Appendix: Square-root law for magnetoresistance averaged over defects

A.1 Premises and conventions

Two ferromagnetic electrodes, L and R, are separated by a barrier of thickness d and area A. The coordinate x measures depth in the barrier, with x = 0 at electrode L and x = d at electrode R. Electrons cross the barrier through localised defect levels. The derivation uses the following premises.

(a) The magnetisations are parallel or antiparallel, and spin is conserved. The two spin directions are independent channels. Electron-electron interaction is left out, so each defect offers one level of energy ε to each spin.

(b) Tunnelling is elastic, and each electron passes through one defect. The conductances of different defects add. Direct tunnelling and paths through several defects are not counted.

(c) For a given spin, electrode j (j = L or R) has a density of states ρ_j, constant in energy. The matrix element between a defect and an electrode state has magnitude V₀ exp(−κs), where s is the distance from the defect to that electrode. V₀ and the amplitude decay constant κ are the same for both spins, both electrodes and all energies considered.

(d) Defect levels are distributed uniformly in depth and energy. Their density g, per unit volume and unit energy, is constant for 0 ≤ x ≤ d and for energies within W of the Fermi energy μ. The limit W → ∞ is taken first; a finite W is restored in section A.5.

(e) The conductance is the linear one in the limit of zero temperature. The magnetoresistance is formed from conductances averaged over the defect distribution:

TMR = (G_P − G_AP)/G_AP = (R_AP − R_P)/R_P,

where P and AP as subscripts denote parallel and antiparallel magnetisations, and R = 1/G.

The elementary charge e is positive.

A.2 Transmission through one defect

Consider one spin and one defect level |D⟩. The Hamiltonian is

H = Σ_q ε_q |q⟩⟨q| + ε |D⟩⟨D| + Σ_q (V_q |q⟩⟨D| + V_q* |D⟩⟨q|),

where q runs over the states of both electrodes. An electron arriving in state k of electrode L, with energy E = ε_k, has the scattering state

|ψ⟩ = |k⟩ + b |D⟩ + Σ_q c_q |q⟩.

Projecting the Schrödinger equation on |D⟩ and on |q⟩ gives

(E − ε) b = V_k* + Σ_q V_q* c_q,
(E − ε_q) c_q = V_q b.

The outgoing-wave condition selects c_q = V_q b/(E − ε_q + i0). Substitution in the first equation gives

[E − ε − Σ_q |V_q|²/(E − ε_q + i0)] b = V_k*.

The sum has a principal part and an imaginary part. By premise (c), |V_q|² times the density of states is constant in energy. With the band taken symmetric about E and its width sent to infinity, the principal part vanishes because its integrand is odd. The imaginary part is −Γ/2, where

Γ = Γ_L + Γ_R, Γ_j = 2π Σ_(q in j) |V_q|² δ(E − ε_q).

Therefore

b = V_k*/(E − ε + iΓ/2).

The scattering matrix element from k to a state q of electrode R is V_q b. The transition rate is thus (2π/ħ)|V_q b|² δ(ε_q − ε_k). Summing over final states in R and over initial states in L per unit energy uses each sum |V|²δ once, with values Γ_R/2π and Γ_L/2π. The resulting rate per unit energy is

(2π/ħ)(Γ_L/2π)(Γ_R/2π)/[(E − ε)² + Γ²/4] = T(E)/h,

with the transmission

T(E) = Γ_L Γ_R/[(E − ε)² + (Γ_L + Γ_R)²/4]. (1)

The reverse process has the same squared matrix element. With Fermi occupations f_L and f_R, the difference of the two flows contains f_L(1 − f_R) − f_R(1 − f_L) = f_L − f_R. The magnitude of the current in this spin channel is therefore

I = (e/h) ∫ T(E)(f_L − f_R) dE.

A voltage U separates the two Fermi energies by eU. At zero temperature and for U → 0 the integral becomes eU T(μ), so one defect contributes (e²/h) T(μ) to the conductance of this spin.

A.3 Average over defect energies

Premise (c) fixes the two widths of a level at depth x:

Γ_L = γρ_L exp(−2κx), Γ_R = γρ_R exp[−2κ(d − x)], γ = 2πV₀². (2)

The factor 2 in the exponents comes from squaring the matrix element. The mean conductance of one spin is

G = (e²/h) A g ∫₀^d dx ∫ dε T(μ). (3)

Put y = ε − μ. For W → ∞ the energy integral is that of a Lorentzian,

∫ dy Γ_L Γ_R/(y² + Γ²/4) = 2π Γ_L Γ_R/(Γ_L + Γ_R). (4)

The energy average thus replaces the resonance by a series combination of widths: the inverse of Γ_LΓ_R/(Γ_L + Γ_R) is 1/Γ_L + 1/Γ_R. The smaller width limits the contribution of a defect.

A.4 Average over defect depths

The product of the widths does not depend on x:

Γ_L Γ_R = γ² ρ_L ρ_R exp(−2κd).

Their sum does. Let x₀ be the depth at which Γ_L = Γ_R. From equation (2),

ρ_L exp(−2κx₀) = ρ_R exp[−2κ(d − x₀)],

so that

x₀ = d/2 + ln(ρ_L/ρ_R)/(4κ). (5)

At x₀ each width equals the square root of the product, γ√(ρ_Lρ_R) exp(−κd). Away from x₀ one width grows and the other shrinks by the factor exp(2κ|x − x₀|). Hence

Γ_L + Γ_R = 2γ√(ρ_Lρ_R) exp(−κd) cosh[2κ(x − x₀)],

and

Γ_L Γ_R/(Γ_L + Γ_R) = (γ/2)√(ρ_Lρ_R) exp(−κd)/cosh[2κ(x − x₀)]. (6)

The remaining integral follows from

∫_z^∞ dv/cosh v = 2 arctan[exp(−z)], (7)

which is verified by differentiation: the derivative of the right side is −1/cosh z, and the right side vanishes for z → ∞. Letting z → −∞ gives π for the integral over the whole axis. When both boundaries lie many decay lengths from x₀, the depth integral of 1/cosh[2κ(x − x₀)] therefore tends to π/(2κ). Combining this with equations (3), (4) and (6) gives

G = (e²/h) A g (π²γ/2κ) √(ρ_L ρ_R) exp(−κd). (8)

This is the square-root law for one spin. The square root arises because the depth of the strongest contribution adjusts to the two densities of states. If ρ_L exceeds ρ_R, equation (5) moves x₀ away from L and towards R until the widths are equal. A uniform distribution supplies the same density of defects at the shifted depth.

The exponent has the same origin. At x₀ a level at the Fermi energy has T = 1 for any thickness, while the range of energies in which a level is resonant is proportional to exp(−κd). The average conductance carries this factor once.

A.5 Finite thickness and finite energy range

Equation (8) is the leading term for a thick barrier. Its corrections follow from the same integrals.

First keep W infinite and restore the limits 0 and d. Equation (5) gives

exp(−2κx₀) = exp(−κd)√(ρ_R/ρ_L),
exp[−2κ(d − x₀)] = exp(−κd)√(ρ_L/ρ_R).

Removing the two tails by equation (7) multiplies equation (8) by

F = 1 − (2/π){arctan[exp(−κd)√(ρ_R/ρ_L)] + arctan[exp(−κd)√(ρ_L/ρ_R)]}. (9)

Now let the defect energies extend from μ − W to μ + W. The energy integral becomes

(4Γ_LΓ_R/Γ) arctan(2W/Γ).

Since arctan(2W/Γ) = π/2 − arctan(Γ/2W), the missing part at each depth is

(4Γ_LΓ_R/Γ) arctan(Γ/2W) ≤ 2Γ_LΓ_R/W.

The bound uses arctan z ≤ z for z ≥ 0. It is independent of x, so the integral over depth is at most 2dΓ_LΓ_R/W. Dividing by the leading double integral, (π²γ/2κ)√(ρ_Lρ_R) exp(−κd), and adding the bound on the tails in equation (9) gives the total relative deficit δ of equation (8):

0 ≤ δ ≤ (2/π) exp(−κd)[√(ρ_L/ρ_R) + √(ρ_R/ρ_L)] + (4κd/π²)(γ√(ρ_Lρ_R)/W) exp(−κd). (10)

For fixed nonzero densities of states and fixed W, κ and γ, both terms vanish as d → ∞. Equation (8) is then the asymptotic result.

A.6 Magnetoresistance

Let ρ_j↑ and ρ_j↓ be the densities of states for the two spins when the magnetisations are parallel. Define the polarisation of electrode j as

P_j = (ρ_j↑ − ρ_j↓)/(ρ_j↑ + ρ_j↓).

Reversing the magnetisation of R exchanges ρ_R↑ and ρ_R↓. All other factors in equation (8) are common to both spins and both configurations. Adding the spin channels gives

G_P/G_AP = [√(ρ_L↑ρ_R↑) + √(ρ_L↓ρ_R↓)]/[√(ρ_L↑ρ_R↓) + √(ρ_L↓ρ_R↑)].

Write ρ_j↑ and ρ_j↓ as half the total density of electrode j times 1 + P_j and 1 − P_j. The total densities cancel. Let

Q = √[(1 − P_L²)(1 − P_R²)].

The square of the numerator is then proportional to 2(1 + P_LP_R + Q), and the square of the denominator, with the same factor, to 2(1 − P_LP_R + Q). Consequently

G_P/G_AP = √[(1 + P_LP_R + Q)/(1 − P_LP_R + Q)]. (11)

For identical electrodes P_L = P_R = P and Q = 1 − P². The fraction under the root becomes 2/[2(1 − P²)], and

TMR = 1/√(1 − P²) − 1, |P| < 1. (12)

The thickness, the decay constant, the defect density and the coupling strength have cancelled. The thickness, the decay constant and the coupling strength remain in the corrections bounded by equation (10).

The effect of the square root is seen by comparison with a model in which each spin conductance is proportional to the product ρ_Lρ_R. For identical electrodes that product law gives

TMR_prod = (ρ↑² + ρ↓²)/(2ρ↑ρ↓) − 1 = 2P²/(1 − P²).

With s = √(1 − P²), the quotient of the two results is

TMR/TMR_prod = [(1 − s)/s] · s²/[2(1 − s²)] = s/[2(1 + s)].

For 0 < |P| < 1, s lies between 0 and 1, so the quotient is below 1/4. It tends to 1/4 as P → 0. At equal polarisation, the average over defects thus yields less than a quarter of the magnetoresistance of the product law.

The magnetoresistance rises with polarisation under both laws, but the square-root law rises much more slowly, and the gap between the two widens as P grows. The curves show TMR from equation (12) and TMR_prod for identical electrodes, as functions of their common polarisation P.

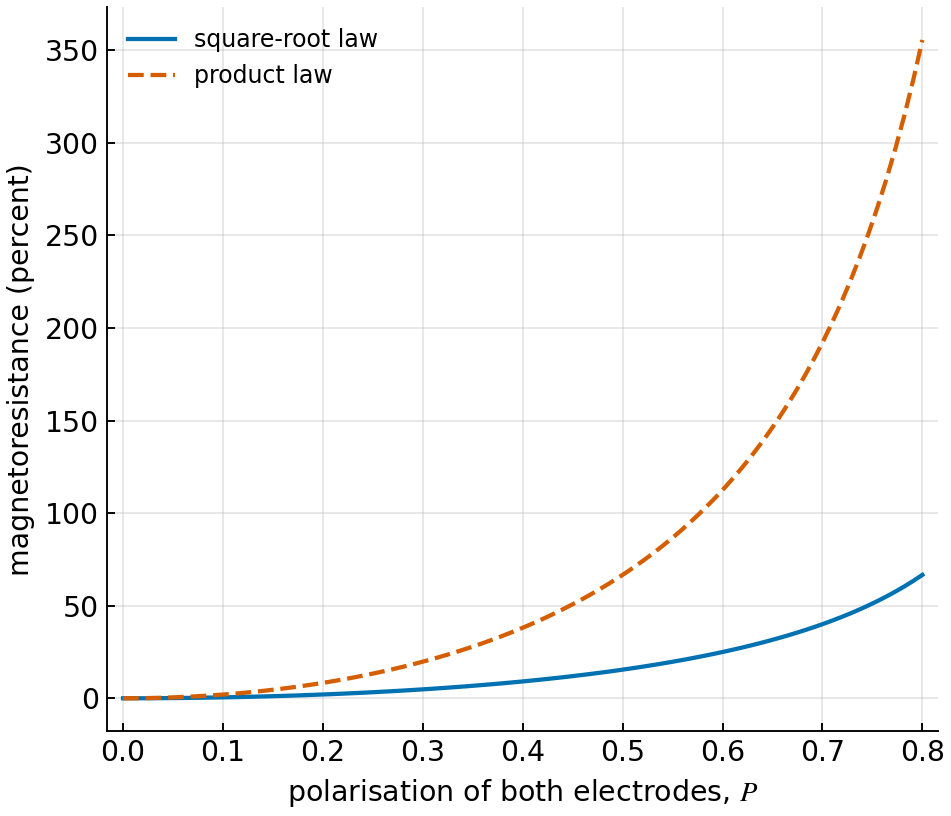

A.7 Numerical illustration

The illustration is a model junction of the type Fe/amorphous Si/Fe in the limit of zero temperature. Its thickness is d = 3 nm and its area is A = 10⁻⁶ cm². The remaining parameters are assumed, and the results belong to the model:

– polarisation of both electrodes, P = 0.4;
– amplitude decay constant, κ = 3 nm⁻¹;
– defect density, g = 10¹⁹ cm⁻³ eV⁻¹;
– half-width of the defect energy range, W = 0.2 eV;
– spin-averaged width of a level at an electrode, w = γ(ρ↑ + ρ↓)/2 = 0.5 eV.

With this definition, γρ↑ = w(1 + P) and γρ↓ = w(1 − P). Summing equation (8) over the two spins gives

G_P = (e²/h) A g (π²w/κ) exp(−κd),
G_AP = √(1 − P²) G_P.

Here κd = 9.00. The conductances are G_P = 203.0 e²/h and G_AP = 186.1 e²/h, corresponding to resistances of 127.2 Ω and 138.7 Ω. Equation (12) gives

TMR = 9.109 percent.

In the antiparallel configuration the depth of equal widths lies 0.0706 nm from the middle of the barrier, by equation (5). The shift is towards the electrode with the smaller density of states for the spin considered, and has opposite directions for the two spins.

The finite thickness and energy range can be included without the asymptotic step. For each spin channel the integral

∫₀^d dx (4Γ_LΓ_R/Γ) arctan(2W/Γ)

is evaluated numerically. The antiparallel conductance falls below its asymptotic value by a fraction 0.00118, within the bound 0.00120 from equation (10). Summing the spin channels and forming the ratio again gives a magnetoresistance of 9.082 percent. The product law with the same polarisation would give 38.10 percent. For this model junction, the square-root law therefore gives a magnetoresistance of 9.11 percent.